# Recess added by grain growth: response to changed conditions

## The question

A copper pad of thickness $h=$ 5000 nm is planarised flush with the surrounding dielectric. During a later anneal its mean grain intercept grows from $L_0=$ 100 nm to $L_1=$ 2000 nm. The pad is fixed laterally and responds elastically, and its top surface sinks by $\delta$. How does $\delta$ respond to each of these changes, made one at a time?

- **A.** The thickness $h$ is doubled.
- **B.** The final intercept $L_1$ is doubled.
- **C.** The initial intercept $L_0$ is halved.
- **D.** An anneal before planarisation brings the intercept to $L_p=$ 500 nm, so that growth after planarisation starts from there.
- **E.** Plastic flow relaxes the lateral stress completely, while the side walls stay fixed.
- **F.** The walls and the base exert no lateral traction, so that the pad can contract sideways.

Predict the sign and size of each effect by reasoning, then calculate it.

## Premises and result

The recess $\delta$ is positive downward and is counted from the flush surface. Both states are compared at room temperature, and grain growth is the sole source of strain. The amount of copper is constant and no voids form. The base is fixed vertically, the top is free, and the walls carry no shear, so the strain is uniform. The pad is elastically isotropic with Poisson ratio $0<\nu<1/2$, and strains are kept to first order.

**Volume released.** Let $L$ be the length of test lines in the pad, taken over all directions, divided by the number of grain boundaries they cross. A boundary element whose normal makes an angle $\theta$ with a line presents the fraction $\lvert\cos\theta\rvert$ of its area to it. The average over directions is

$$\langle\lvert\cos\theta\rvert\rangle=\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\frac12 .$$

With boundary area $S_V$ per volume, the number of crossings per length is therefore $1/L=S_V/2$, so $S_V=2/L$. If each boundary carries an excess volume $v_b$ per area, the same before and after growth, the volume fraction released is

$$q=2v_b\left(\frac1{L_0}-\frac1{L_1}\right). \tag{1}$$

**Recess of the fixed pad.** The release is isotropic and gives a stress-free strain $-q/3$ along each axis. Let a fraction $f$ of the elastic lateral strain survive plastic relaxation. The lateral elastic strain is then $fq/3$, and the lateral plastic strain is $(1-f)q/3$. Together they cancel $-q/3$, as the fixed walls require.

Plastic flow conserves volume, so it contributes $-2(1-f)q/3$ vertically. Zero vertical stress gives a vertical elastic strain $-2\nu fq/[3(1-\nu)]$. The sum of the three vertical strains is $-\delta/h$, hence

$$\delta=hq\left[1-\frac{2f(1-2\nu)}{3(1-\nu)}\right]. \tag{2}$$

The two limits are

$$\delta_{\rm el}=hq\,\frac{1+\nu}{3(1-\nu)}\quad(f=1),\qquad \delta_{\rm rel}=hq\quad(f=0). \tag{3}$$

The subtracted term in (2) is the elastic dilatation: lateral tension stretches the copper and makes up for part of the released volume.

## Prediction by reasoning

**A. Doubled thickness: the recess doubles.** The vertical strain depends on $q$ and $\nu$, neither of which contains $h$. Twice the thickness at the same strain gives twice the displacement.

**B. Doubled final intercept: a small increase.** Volume is released in proportion to the boundary area removed. At the original end point, the fraction $L_0/L_1=$ 0.0500 of the initial area remains. Doubling $L_1$ removes half of this remainder. Even the removal of all of it would raise the recess by no more than the fraction $L_0/(L_1-L_0)$.

**C. Halved initial intercept: slightly more than a doubling.** The initial boundary area doubles, while the final area stays the same. The difference between a doubled quantity and an unchanged one is more than twice the old difference.

**D. Growth before planarisation: a reduction to less than $L_0/L_p$ of the old recess.** Volume released before the surface is made flush does not count towards $\delta$. The boundary area at the start of the count falls to the fraction $L_0/L_p=$ 0.200. The unchanged final area is still subtracted, so the difference falls by a larger factor than the initial area does.

**E. Relaxed stress with fixed walls: an increase.** The elastic dilatation vanishes with the tension. The full released volume must then appear as a loss of height, because the lateral dimensions cannot change.

**F. Free lateral contraction: a decrease.** The stress vanishes here too, but the released volume is shared equally among three directions. The height supplies one third of it.

Cases E and F show that zero stress alone does not determine the recess. The total volume loss is $q$ in both, and the lateral boundary condition decides how much of it is taken from the height.

## Calculation

The elastic constants of copper at room temperature are compiled values (D. N. Blaschke): $C_{11}=$ 168.3 GPa, $C_{12}=$ 121.2 GPa and $C_{44}=$ 75.7 GPa. The isotropic pad is given the bulk modulus $K=(C_{11}+2C_{12})/3$ and the Hill shear modulus $G=(G_V+G_R)/2$, where

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

These give $K=$ 137 GPa, $G=$ 47.5 GPa and

$$\nu=\frac{K-2G/3}{2(K+G/3)},$$

which is 0.345. The boundary excess volume is an assumed parameter, $v_b=$ 0.03 nm (volume per area), so the absolute recesses below are those of the model.

Equation (1) gives $q=$ 5.70 × 10⁻⁴. The elastic factor $(1+\nu)/[3(1-\nu)]$ is 0.684, and the reference recess is $\delta_{\rm el}=$ 1.95 nm.

Dividing each changed recess by this reference gives the response ratios:

$$r_A=2,\qquad r_B=\frac{2L_1-L_0}{2(L_1-L_0)},\qquad r_C=\frac{2L_1-L_0}{L_1-L_0},$$

$$r_D=\frac{L_0(L_1-L_p)}{L_p(L_1-L_0)},\qquad r_E=\frac{3(1-\nu)}{1+\nu},\qquad r_F=\frac{1-\nu}{1+\nu}.$$

| Change | Sign of effect | Ratio to reference | New recess (nm) |
|---|---|---:|---:|
| A: $h$ doubled | increase | 2 | 3.90 |
| B: $L_1$ doubled | increase | 1.03 | 2.00 |
| C: $L_0$ halved | increase | 2.05 | 4.00 |
| D: growth to $L_p$ before planarisation | decrease | 0.158 | 0.308 |
| E: lateral stress relaxed, walls fixed | increase | 1.46 | 2.85 |
| F: free lateral contraction | decrease | 0.488 | 0.950 |

The calculation confirms all six signs. In case B the increase is 2.63 percent, and the bound for complete removal of the boundaries is 5.26 percent. In case D the ratio lies below $L_0/L_p$, as predicted.

The assumed $v_b$ cancels from every ratio. The ratios for A to D are also independent of $\nu$, because the elastic factor is common to the old and new states. They therefore hold equally if both states are fully relaxed. For E and F the ratios depend on $\nu$ alone, and $r_F=r_E/3$: with the stress gone in both cases, fixed walls make the pad sink three times as far as free ones.

How does the recess depend on the mean intercept $L_s$ that the pad has when it is planarised? The plot shows $\delta$ against $L_s$ for the three lateral conditions, with $h=$ 5000 nm, the final intercept $L_1=$ 2000 nm, $v_b=$ 0.03 nm and $\nu=$ 0.345 held fixed. All three curves fall steeply as $L_s$ grows, and at every $L_s$ the relaxed pad with fixed walls sinks furthest and the freely contracting pad least.

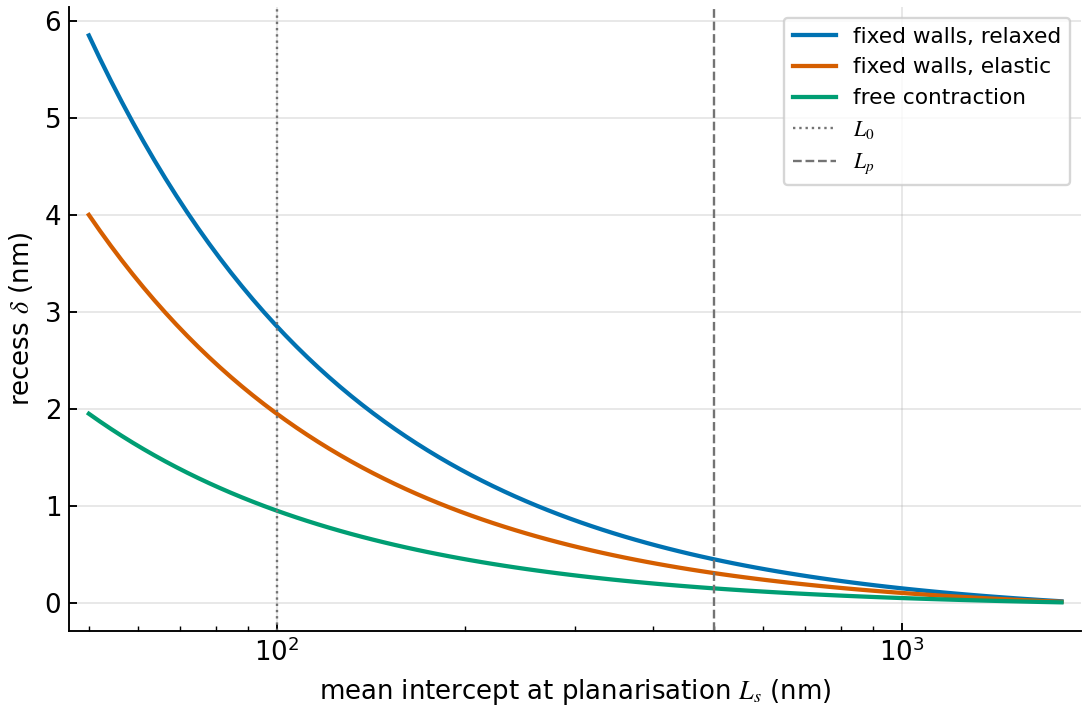

